\section{Point of zero charge of an amphoteric hydroxyl surface: a two-site model}
\label{app:pzc}

\subsection{Statement and conventions}

A hydroxylated oxide surface in contact with an aqueous solution exchanges protons in two steps,
\begin{equation}
\mathrm{MOH_2^+} \rightleftharpoons \mathrm{MOH} + \mathrm{H^+},
\qquad
\mathrm{MOH} \rightleftharpoons \mathrm{MO^-} + \mathrm{H^+},
\label{eq:steps}
\end{equation}
with acid constants $K_1$ and $K_2$. The surface is electrically neutral on average at
\begin{equation}
\mathrm{pH_z} = \tfrac12\left(\mathrm{p}K_{a1}+\mathrm{p}K_{a2}\right),
\label{eq:pzc}
\end{equation}
independently of the density of sites and of the capacitance of the double layer. This appendix proves the statement for a patch of two sites that share one capacitor, evaluates the patch in closed form, and then extends the proof to any number of sites and to the mean-field description of a large surface.

The conventions are as follows. The proton activity $a$ in the bulk solution is dimensionless, with a standard state of 1 mol/L, and $\mathrm{pH}=-\log_{10}a$. The constants $K_1$ and $K_2$ are intrinsic: they hold for a site at the electrostatic potential of the bulk solution. With $\theta_+$, $\theta_0$ and $\theta_-$ the fractions of sites in the three states at that potential,
\begin{equation}
K_1 = \frac{a\,\theta_0}{\theta_+},\qquad
K_2 = \frac{a\,\theta_-}{\theta_0},\qquad
\mathrm{p}K_{ai}=-\log_{10}K_i .
\label{eq:K}
\end{equation}
The elementary charge is $e>0$. The point of zero charge is the pH at which the mean charge of the hydroxyl plane vanishes.

The premises are these. All sites are equivalent. The ions of the dissolved salt, here $\mathrm{K^+}$ and $\mathrm{Cl^-}$, do not bind to the sites; they supply the countercharge in the solution. The hydroxyl plane carries no charge besides that of its $\mathrm{MOH_2^+}$ and $\mathrm{MO^-}$ groups, and at zero charge its potential equals that of the bulk solution.

\subsection{Weights of a single site}

Take the neutral state $\mathrm{MOH}$ as reference, with statistical weight 1. Equation~\eqref{eq:K} then gives the weight $a/K_1$ to $\mathrm{MOH_2^+}$ and the weight $K_2/a$ to $\mathrm{MO^-}$. Two new variables separate the distance from the midpoint from the distance between the constants:
\begin{equation}
y = \ln\frac{a}{\sqrt{K_1K_2}} = \left(\mathrm{pH_z}-\mathrm{pH}\right)\ln 10,
\qquad
r=\sqrt{\frac{K_2}{K_1}} = 10^{-(\mathrm{p}K_{a2}-\mathrm{p}K_{a1})/2}.
\label{eq:yr}
\end{equation}
Here $\mathrm{pH_z}$ is an abbreviation for the midpoint in Eq.~\eqref{eq:pzc}; that it is the point of zero charge remains to be shown. Since $a=\sqrt{K_1K_2}\,e^{y}$, the weights become
\begin{equation}
\frac{a}{K_1}=r\,e^{y},\qquad \frac{K_2}{a}=r\,e^{-y}.
\label{eq:weights}
\end{equation}
Reversing the sign of $y$ therefore exchanges the two charged states.

\subsection{Two sites on one capacitor}

Let two sites form a patch with integer charges $q_1,q_2\in\{-1,0,1\}$ in units of $e$, and let $Q=q_1+q_2$. For a site density $N_s$ the patch has the area $2/N_s$. With a capacitance $c$ per area between the hydroxyl plane and the bulk solution, the capacitance of the patch is $C=2c/N_s$. Different patches are taken as independent.

At charge $Q'e$ the potential of the patch is $Q'e/C$, so the reversible work of charging is
\begin{equation}
W(Q)=\int_0^{Q}\frac{e^2Q'}{C}\,dQ'=\frac{e^2Q^2}{2C}.
\label{eq:work}
\end{equation}
This work depends on the total charge of the patch and not on its distribution over the two sites. Define
\begin{equation}
\kappa=\frac{e^2}{Ck_BT}=\frac{e^2N_s}{2c\,k_BT},\qquad g=e^{-\kappa/2}.
\label{eq:kappa}
\end{equation}
The Boltzmann factor of the work is then $g^{Q^2}$. Site density and capacitance enter through the ratio $N_s/c$, so doubling $N_s$ has the same effect as halving $c$.

The patch has nine states. Grouped by charge, their weights are
\begin{equation}
\begin{aligned}
Q=\pm2:&\quad r^2g^4e^{\pm2y},\\
Q=\pm1:&\quad 2rg\,e^{\pm y},\\
Q=0:&\quad 1+2r^2 .
\end{aligned}
\label{eq:nine}
\end{equation}
The term $2r^2$ belongs to the two states with one positive and one negative site, for which the capacitor is uncharged. The sum of the weights is
\begin{equation}
Z=1+2r^2+4rg\cosh y+2r^2g^4\cosh 2y .
\label{eq:Z}
\end{equation}
Each weight depends on $y$ through the factor $e^{Qy}$, hence $\langle Q\rangle=\partial\ln Z/\partial y$. With $\sinh2y=2\sinh y\cosh y$ this becomes
\begin{equation}
\langle Q\rangle=\frac{4rg\,\sinh y\,\left(1+2rg^3\cosh y\right)}{Z}.
\label{eq:Q}
\end{equation}

Every factor except $\sinh y$ is positive, because $r$, $g$ and $Z$ are positive. The mean charge is thus positive for $y>0$, negative for $y<0$, and zero at $y=0$ and nowhere else. By Eq.~\eqref{eq:yr}, $y=0$ means $a^2=K_1K_2$, which is Eq.~\eqref{eq:pzc}. The parameter $g$, which holds $N_s$, $c$ and $T$, changes the size of the charge at other pH values but does not move its zero.

A check is the uncoupled limit $\kappa\to0$, or $g\to1$. There Eq.~\eqref{eq:Z} factorizes into $Z=(1+2r\cosh y)^2$, the square of the sum of weights of one isolated site, and the mean charge per site is $2r\sinh y/(1+2r\cosh y)$.

\subsection{The patch as a four-step acid}

The charge of the patch falls from $+2$ to $-2$ in four proton losses. Let $P(Q)$ be the probability of charge $Q$ and define the patch constant of each loss as $K_{Q\to Q-1}=a\,P(Q-1)/P(Q)$. Equation~\eqref{eq:nine} gives
\begin{equation}
\begin{aligned}
\mathrm{p}K_{2\to1}&=\mathrm{pH_z}-\log_{10}\frac{2}{rg^3},&
\mathrm{p}K_{1\to0}&=\mathrm{pH_z}-\log_{10}\frac{1+2r^2}{2rg},\\
\mathrm{p}K_{0\to-1}&=\mathrm{pH_z}+\log_{10}\frac{1+2r^2}{2rg},&
\mathrm{p}K_{-1\to-2}&=\mathrm{pH_z}+\log_{10}\frac{2}{rg^3}.
\end{aligned}
\label{eq:patchpK}
\end{equation}
Since $-\log_{10}g=\kappa/(2\ln10)$, the inner two constants move away from $\mathrm{pH_z}$ by $\kappa/(2\ln10)$ each and the outer two by $3\kappa/(2\ln10)$ each when the capacitor is switched on. The members of a pair move by equal amounts in opposite directions. Each pair therefore keeps the midpoint $\mathrm{pH_z}$, although each of the four constants depends on $N_s/c$.

\subsection{Numbers for a model gate dielectric}

Consider a model alumina gate dielectric in KCl solution at 298.15 K. The assumed intrinsic constants are $\mathrm{p}K_{a1}=7$ and $\mathrm{p}K_{a2}=10$, and the assumed site density is 1 nm$^{-2}$. Two assumed capacitances are compared: 1 F/m$^2$ in case A and 0.5 F/m$^2$ in case B. The results below are those of the model with these parameters.

Equation~\eqref{eq:pzc} places the zero at $\mathrm{pH_z}=8.5$, and Eq.~\eqref{eq:yr} gives $r=0.0316$. Table~\ref{tab:patch} lists the quantities that depend on the capacitance. Two of its rows refer to the point of zero charge itself. At $y=0$ the fraction of sites in the state $\mathrm{MOH_2^+}$ follows from the states in which a chosen site is positive while the other is neutral, negative or positive:
\begin{equation}
f_+=f_-=\frac{rg+r^2+r^2g^4}{Z_0},\qquad Z_0=1+2r^2+4rg+2r^2g^4 .
\label{eq:f}
\end{equation}
The slope of the charge per site is
\begin{equation}
-\frac{1}{2}\left.\frac{d\langle Q\rangle}{d\,\mathrm{pH}}\right|_{\mathrm{pH_z}}
=\ln10\;\frac{2rg\left(1+2rg^3\right)}{Z_0}.
\label{eq:slope}
\end{equation}

\begin{table}[h]
\caption{Two-site patch of the model dielectric for two capacitances.}
\label{tab:patch}
\begin{tabular}{lcc}
\hline
Quantity & Case A & Case B\\
\hline
$\kappa$ & 3.12 & 6.24\\
$\mathrm{p}K_{2\to1}$ & 4.67 & 2.64\\
$\mathrm{p}K_{1\to0}$ & 6.62 & 5.95\\
$\mathrm{p}K_{0\to-1}$ & 10.38 & 11.05\\
$\mathrm{p}K_{-1\to-2}$ & 12.33 & 14.36\\
$f_+=f_-$ at $\mathrm{pH_z}$ (\%) & 0.744 & 0.238\\
Slope, Eq.~\eqref{eq:slope} (\% of $e$ per site and pH unit) & 2.98 & 0.640\\
Point of zero charge & 8.5 & 8.5\\
\hline
\end{tabular}
\end{table}

Neutrality of the plane is a balance of its charged groups: $f_+$ and $f_-$ are equal and nonzero at $\mathrm{pH_z}$. The capacitance changes their common value and the slope, while the last row stays the same.

\subsection{Any number of sites}

The argument rests on a symmetry that two sites already show. Let $N$ equivalent sites share a charging work $W(Q)=k_BT\,w(Q)$ that is an even function of the total charge, $w(-Q)=w(Q)$. Let $\Omega_N(Q)$ be the sum of $r^{n}$ over all arrangements of total charge $Q$, where $n$ is the number of charged sites. Then
\begin{equation}
Z_N=\sum_{Q=-N}^{N}\Omega_N(Q)\,e^{-w(Q)}\,e^{Qy}.
\label{eq:ZN}
\end{equation}
Exchanging the positive and negative states on every site preserves $n$ and reverses $Q$, so $\Omega_N(-Q)=\Omega_N(Q)$. Pairing the terms $Q$ and $-Q$ in the mean charge yields
\begin{equation}
\langle Q\rangle=\frac{2}{Z_N}\sum_{Q=1}^{N}Q\,\Omega_N(Q)\,e^{-w(Q)}\sinh(Qy).
\label{eq:QN}
\end{equation}
All coefficients of the hyperbolic sines are positive. The sum has the sign of $y$ and vanishes at $y=0$ alone. Equation~\eqref{eq:pzc} thus holds for every $N$ and every even charging work, and Eq.~\eqref{eq:Q} is the case $N=2$ with $w=\kappa Q^2/2$.

A capacitance that depends on the charge is included as long as $w$ remains even. The Gouy--Chapman law for a planar surface in a solution of a 1:1 salt, with point ions and a uniform permittivity, is an example: it makes the surface charge an odd function of the surface potential, and the work, as the integral of an odd function, is even. The salt concentration then enters $w$ and leaves the zero in place.

\subsection{Comparison with the mean-field surface}

The mean-field description assigns to every site the same potential $\psi_0$, fixed by the mean charge. Let $\theta$ be the mean charge per site in units of $e$, so that the charge density is $\sigma=eN_s\theta$, and let $\varphi=e\psi_0/k_BT$. The electrical work multiplies the weight of the positive state by $e^{-\varphi}$ and that of the negative state by $e^{\varphi}$. This replaces $y$ by $y-\varphi$ in the one-site result:
\begin{equation}
\theta=\frac{2r\sinh(y-\varphi)}{1+2r\cosh(y-\varphi)} .
\label{eq:mf}
\end{equation}
The double layer adds a second relation $\varphi=\Phi(\theta)$. Assume that $\Phi(0)=0$ and that $\Phi(\theta)$ never has the sign opposite to $\theta$.

If the surface is neutral, $\theta=0$ gives $\varphi=0$, and Eq.~\eqref{eq:mf} requires $\sinh y=0$, hence $y=0$. Conversely, let $y=0$ and suppose $\theta>0$. Then $\varphi\ge0$, and the right side of Eq.~\eqref{eq:mf} is zero or negative, a contradiction; $\theta<0$ is excluded in the same way. The surface is neutral if and only if $\mathrm{pH}=\mathrm{pH_z}$, without any further property of $\Phi$.

For the constant capacitance, $\sigma=c\psi_0$ gives $\Phi(\theta)=2\kappa\theta$ with the $\kappa$ of Eq.~\eqref{eq:kappa}. Table~\ref{tab:charge} compares the solution of Eq.~\eqref{eq:mf} with the two-site charge $\langle Q\rangle/2$ for the same parameters.

\begin{table}[h]
\caption{Mean charge per site, in units of $e$, of the two-site patch and of the mean-field surface.}
\label{tab:charge}
\begin{tabular}{ccccc}
\hline
pH & Two sites, A & Two sites, B & Mean field, A & Mean field, B\\
\hline
6.5 & 0.291 & 0.109 & 0.311 & 0.201\\
7.5 & 0.058 & 0.013 & 0.122 & 0.087\\
8.5 & 0 & 0 & 0 & 0\\
9.5 & $-0.058$ & $-0.013$ & $-0.122$ & $-0.087$\\
10.5 & $-0.291$ & $-0.109$ & $-0.311$ & $-0.201$\\
\hline
\end{tabular}
\end{table}

At the listed pH values away from the midpoint, the two-site charge is smaller in magnitude than the mean-field charge for the same capacitance, and the smaller capacitance gives the smaller charge in both descriptions. In the patch a single proton must pay the full work $e^2/(2C)$, whereas the mean-field site responds to the average potential. The four columns differ everywhere in the table except at the midpoint, where all of them vanish.

All four curves of the mean charge per site against pH cross zero at the same point, $\mathrm{pH_z}=8.5$, and there the two-site curves are flatter than the mean-field ones. They are drawn for the capacitances 1 F/m$^2$ (A) and 0.5 F/m$^2$ (B), with $\mathrm{p}K_{a1}=7$, $\mathrm{p}K_{a2}=10$, $N_s=1$ nm$^{-2}$ and $T=298.15$ K held fixed.

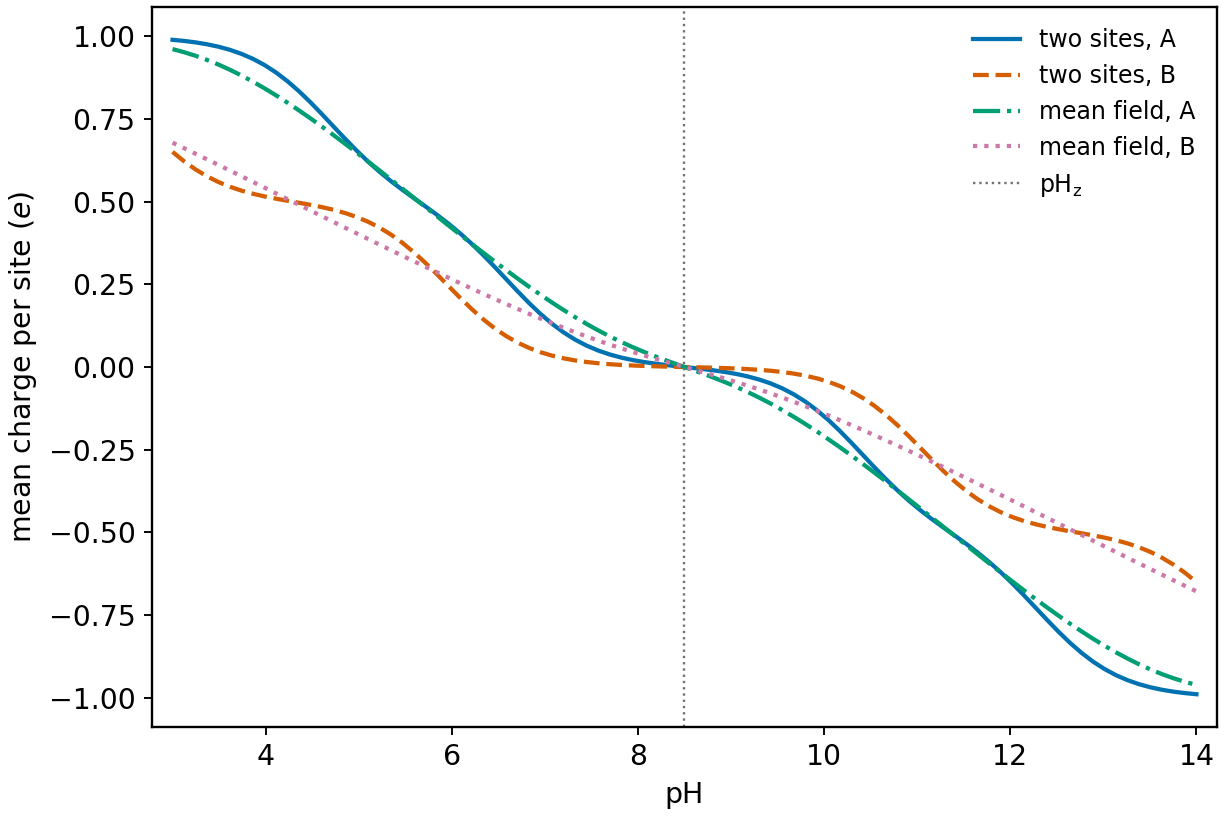

\subsection{The role of the charge premise}

The two-site model also shows what the absence of other charge contributes. Add a fixed charge $qe$ per patch to the hydroxyl plane. The capacitor now carries $Q+q$, and the work in units of $k_BT$ is
\begin{equation}
\frac{\kappa}{2}(Q+q)^2=\frac{\kappa}{2}Q^2+\kappa qQ+\frac{\kappa}{2}q^2 .
\label{eq:fixed}
\end{equation}
The last term is common to all states and cancels. The middle term replaces $y$ by $y-\kappa q$ in Eq.~\eqref{eq:Q}. The charge of the hydroxyl groups, $\langle Q\rangle$, therefore vanishes at $y=\kappa q$, that is, at
\begin{equation}
\mathrm{pH}=\mathrm{pH_z}-\frac{\kappa q}{\ln10}
=\mathrm{pH_z}-\frac{e\,\sigma_f}{c\,k_BT\ln10},
\label{eq:shift}
\end{equation}
where $\sigma_f=eqN_s/2$ is the fixed charge density. A positive fixed charge opposes protonation and moves this point to lower pH, by an amount that depends on the capacitance. For an assumed $q=0.1$ the shift is 0.135 pH units in case A and 0.271 in case B. At the shifted point the whole plane still carries the charge $qe$ per patch.

With $q=0$ the shift vanishes for every capacitance, and Eq.~\eqref{eq:pzc} is recovered. The independence of $N_s$ and $c$ thus follows from two facts used together: the capacitor is uncharged when the hydroxyl groups balance, and the intrinsic weights of the positive and negative groups are equal at $a=\sqrt{K_1K_2}$.